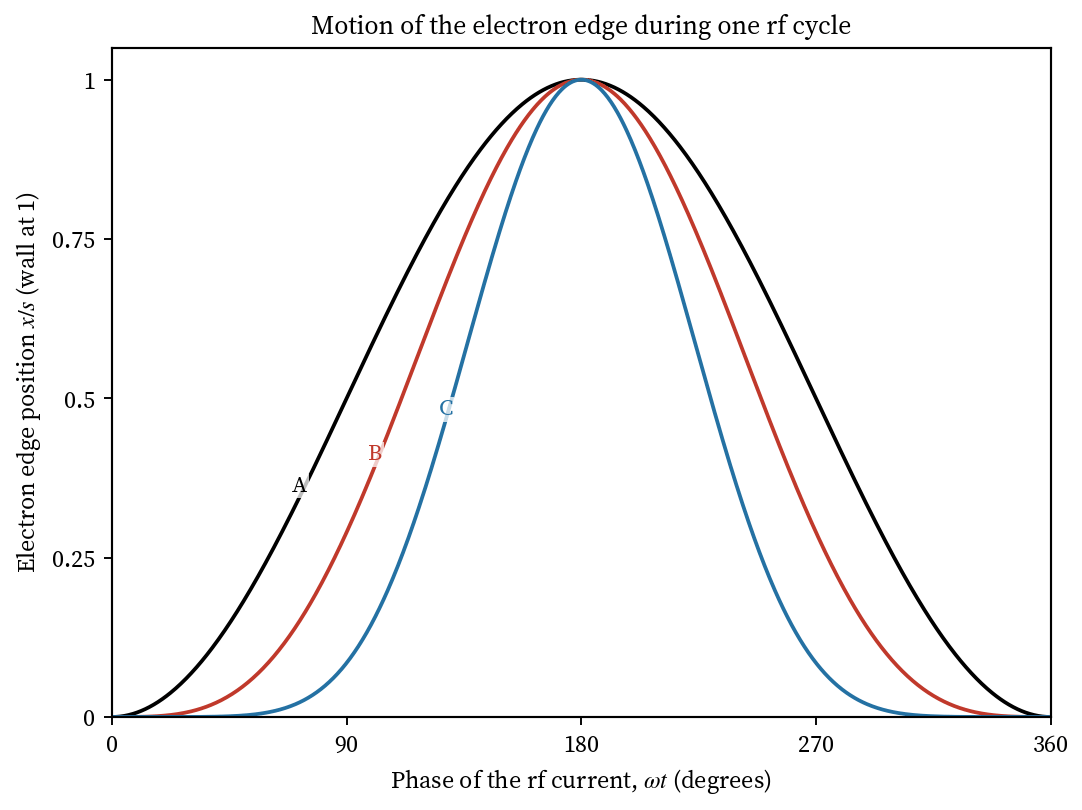

In a model radiofrequency (rf) sheath, a sharp electron edge sweeps from the plasma side ($x=0$) to the wall ($x=s$) and back, driven by a sinusoidal current. Match A, B and C to three cases: ions without collisions, ions with a constant mean free path, and uniform ion density. Both moving-ion cases are high-voltage limits in which ions respond only to the cycle-averaged field.

**Reasoning.** Go up from 90°. By then the current has delivered half the electron charge needed to cover all the ions, whatever their distribution. Each height therefore marks the point that halves the ion charge.

A stands at 0.5, as **uniform density** requires. B stands near 0.29 and C near 0.09, so their ions crowd towards the plasma. For C, the mean density before the halfway-charge point is about $0.91/0.09\approx10$ times that beyond it; for B, only $0.71/0.29\approx2.4$ times.

Ion flux is conserved, so density varies as $1/u$, where $u$ is ion speed. Without collisions, $u^2$ follows the accumulated potential drop; with a constant mean free path, it follows the local mean field. Since that field grows towards the wall, the accumulated drop lags behind it, each measured against its wall value. Free ions thus have the stronger density contrast: **C is collisionless, B has the constant mean free path**.